Changing the reference state of an activity between pure solid and pure liquid

Conventions. A melt contains component i at temperature T and pressure p. Its chemical potential is μ, per mole of formula units. Pure solid i and pure liquid i at the same T and p have the molar Gibbs energies μS and μL. Each can serve as the reference state of an activity:

μ = μS + RT ln aS
μ = μL + RT ln aL

Here aS is the activity on the solid scale and aL the activity on the liquid scale. The symbol Δ means liquid minus solid for pure i, so ΔG = μL − μS is the Gibbs energy of fusion at T. The melting point of pure i at pressure p is Tm. Below Tm the pure liquid is supercooled, and its properties are continued from those above Tm. The pressure is the same throughout.

Problem 1. One chemical potential, two activities

(a) Find the ratio aS/aL. (b) How do the activity coefficients γS = aS/x and γL = aL/x compare, where x is the mole fraction of i in the melt? (c) Two melts at the same T have different activities of i. Does the difference of their ln a depend on the reference state?

Solution. (a) The chemical potential belongs to the melt and does not depend on the chosen reference. The two expressions for μ are therefore equal:

μS + RT ln aS = μL + RT ln aL

Collecting the logarithms gives

ln(aS/aL) = (μL − μS)/RT = ΔG/RT

It is convenient to write f = exp(ΔG/RT), so that aS = f aL.

(b) The mole fraction cancels from the ratio, so γS/γL = f as well.

(c) The factor f contains T and p but not the composition. Both values of ln a shift by the same ln f, and their difference stays the same.

Pure liquid i gives a direct reading of f: it has aL = 1, hence aS = f.

Problem 2. The Gibbs energy of fusion away from the melting point

The enthalpy of fusion at Tm is ΔHm. The heat capacity difference ΔC = Cp(liquid) − Cp(solid) is taken as constant between T and Tm, and neither phase undergoes a transition in that interval. Find ΔG(T).

Solution. At constant pressure dΔH/dT = ΔC and dΔS/dT = ΔC/T. Integration from Tm to T gives

ΔH(T) = ΔHm + ΔC (T − Tm)
ΔS(T) = ΔS(Tm) + ΔC ln(T/Tm)

At Tm the pure solid and the pure liquid are in equilibrium, so ΔG(Tm) = 0 and ΔS(Tm) = ΔHm/Tm. Inserting both functions into ΔG = ΔH − TΔS yields

ΔG(T) = ΔHm (1 − T/Tm) + ΔC [(T − Tm) − T ln(T/Tm)]

Differentiation provides a check. The first term contributes −ΔHm/Tm and the second −ΔC ln(T/Tm). Their sum is −ΔS(T), as dΔG/dT = −ΔS requires.

Problem 3. What the heat capacity term does

Let B = (T − Tm) − T ln(T/Tm). (a) Find the sign of B. (b) Find its leading behavior near Tm. (c) Estimate the ratio of the heat capacity term to the enthalpy term for a small undercooling Tm − T.

Solution. (a) Divide by T and set u = Tm/T:

B/T = 1 − u + ln u

For positive u, ln u ≤ u − 1, with equality at u = 1. Hence B is negative on both sides of Tm and zero at Tm. A positive ΔC lowers ΔG, and a negative ΔC raises it.

(b) The first derivative is dB/dT = −ln(T/Tm), which vanishes at Tm. The second derivative is −1/T, which equals −1/Tm there. To second order,

B ≈ −(T − Tm)²/(2Tm)

(c) The enthalpy term is ΔHm (Tm − T)/Tm. Dividing the leading heat capacity term by it gives

ratio ≈ −ΔC (Tm − T)/(2ΔHm)

The enthalpy term is of first order in the undercooling and the correction is of second order, so their ratio vanishes as T approaches Tm.

Problem 4. A melt saturated with the pure solid

(a) Find both activities of i in a melt that is in equilibrium with pure solid i. (b) How does the liquid-scale value at saturation change with temperature? (c) Express the driving force for precipitation through the activities.

Solution. (a) Equilibrium requires μ = μS. The definition of the solid scale then gives aS = 1. Problem 1 converts this to the liquid scale:

aL,sat = 1/f = exp(−ΔG/RT)

This value is the same for every solvent, provided that the solid is pure i. Where ΔG is positive, aL,sat is below 1.

(b) With ln aL,sat = −ΔG/RT and dΔG/dT = −ΔS,

d(ln aL,sat)/dT = ΔS/RT + ΔG/RT² = ΔH(T)/RT²

For a positive ΔH(T) the saturation activity rises on heating. It reaches 1 at Tm, where ΔG = 0.

(c) Moving i from a melt of fixed composition into the pure solid lowers the Gibbs energy, per mole, by

μ − μS = RT ln aS = RT ln(aL/aL,sat)

A melt with aS > 1 is supersaturated and can precipitate the solid. A melt with aS < 1 can dissolve it. On the liquid scale the dividing value is aL,sat instead of 1.

Problem 5. A semiconductor in a liquid metal

A model semiconductor dissolves in a liquid metal at 1200 K. Its assumed melting point is 1700 K and its assumed enthalpy of fusion is 50 kJ/mol. Further assumptions are ΔC = 0, an ideal liquid solution and no metal in the solid. (a) Find the solubility. (b) A melt holds a mole fraction 0.3 of the semiconductor. Is it supersaturated?

Solution. (a) With ΔC = 0 the Gibbs energy of fusion is

ΔG = ΔHm (1 − T/Tm) = 14.7 kJ/mol

Since RT = 9.98 kJ/mol, the saturation activity is aL,sat = exp(−ΔG/RT) = 0.229. In an ideal liquid solution aL = x, so this number is also the saturation mole fraction.

(b) The melt has aL = 0.3, which exceeds aL,sat. On the solid scale aS = aL/aL,sat = 1.31. The melt is supersaturated, with a driving force RT ln aS = 2.69 kJ/mol.

Problem 6. The same shift on a Gibbs energy diagram

In a binary melt of i and solvent j, G(x) is the molar Gibbs energy and x the mole fraction of i. The partial molar Gibbs energy of i is μ = G + (1 − x) dG/dx, the height at x = 1 of the tangent drawn at x. (a) What happens to the mixing curve and its tangents when the reference of i changes from liquid to solid? (b) Replace the ideal solution of Problem 5 by a regular solution with an assumed interaction energy w = 5 kJ/mol and find the new solubility.

Solution. (a) Let μj be the molar Gibbs energy of pure liquid j. The mixing curve with liquid references is

ML = G − x μL − (1 − x) μj

With solid i as the reference, μL is replaced by μS, so

MS = ML + x ΔG

The added term is a straight line in x. It leaves the curvature unchanged, raises every tangent by ΔG at x = 1 and leaves its height at x = 0 unchanged. The height at x = 1 is RT ln aL on the first curve, and therefore RT ln aL + ΔG = RT ln aS on the second. The activity of j is unaffected.

Pure solid i lies at height −ΔG in the first diagram and at height 0 in the second. In either diagram, the tangent at the saturated composition passes through that point.

(b) For the regular solution

ML = RT [x ln x + (1 − x) ln(1 − x)] + w x(1 − x)

The tangent height at x = 1 is RT ln aL = RT ln x + w(1 − x)². Setting RT ln aS = 0 gives the saturation condition

RT ln x + w(1 − x)² + ΔG = 0

The second derivative of ML is RT/[x(1 − x)] − 2w. Because x(1 − x) ≤ 1/4, it is at least 4RT − 2w, which is positive here. The curve is convex, and its tangent lies nowhere above it.

The numerical root is x = 0.161, below the ideal solubility 0.229. The saturation activity aL,sat is still 0.229: the interaction changes the composition at which the melt reaches this activity, but not the activity itself.

The tangent at the saturated composition passes through the point of pure solid i in either diagram, as the plot of ML and MS for this regular solution shows at T = 1200 K and w = 5 kJ/mol. Both tangents touch their curves at x = 0.161 and share the same height at x = 0. At x = 1 they reach the heights of the pure solid, −ΔG = −14.7 kJ/mol with the liquid reference and 0 with the solid reference.

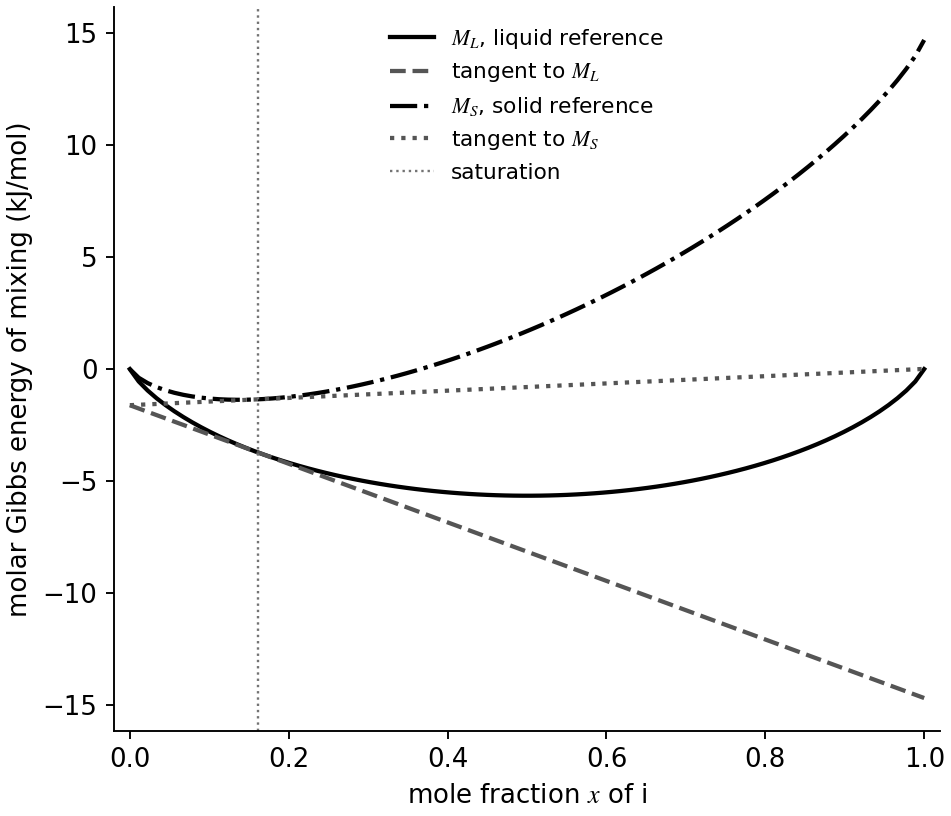

Problem 7. SiO₂ in a CaO–SiO₂ melt against cristobalite

A CaO–SiO₂ melt is held at 1873 K. Component i is SiO₂, and the solid reference is pure cristobalite. The model uses an assumed melting point of 2000 K, an assumed enthalpy of fusion of 9 kJ/mol and an assumed constant ΔC of 10 J/(mol K). Cristobalite is taken to persist up to Tm and to dissolve no CaO.

(a) Find ΔG and the conversion factor f. (b) Find the liquid-scale activity of SiO₂ at cristobalite saturation. (c) Two melts have the made-up liquid-scale activities 0.90 and 0.98. Which of them can precipitate cristobalite?

Solution. (a) The two parts of the Gibbs energy of fusion are

enthalpy term: ΔHm (1 − T/Tm) = 572 J/mol
heat capacity term: ΔC B = −41.2 J/mol

Their sum is ΔG = 530 J/mol. The ratio of the second term to the first is −0.0721, while the estimate from Problem 3 gives −0.0706.

With RT = 15.6 kJ/mol,

ln(aS/aL) = ΔG/RT = 0.0341
f = aS/aL = 1.035

In this model an SiO₂ activity referred to cristobalite is 3.5 percent larger than the same activity referred to supercooled liquid SiO₂.

(b) At saturation aS = 1, and therefore

aL,sat = exp(−ΔG/RT) = 0.9665

Setting ΔC = 0 would give 0.9640 instead. The positive ΔC lowers ΔG and so raises the saturation activity, in agreement with Problem 3.

(c) Multiplication by f converts both activities to the cristobalite scale:

first melt: aL = 0.90, aS = 0.9312
second melt: aL = 0.98, aS = 1.014

The first melt has aS < 1 and can dissolve cristobalite. The second has aS > 1 and can precipitate it, with a driving force RT ln aS = 216 J/mol. Both liquid-scale activities are below 1, so comparing them with 1 would have classed the second melt as undersaturated. The correct comparison is aL with aL,sat, or equivalently aS with 1.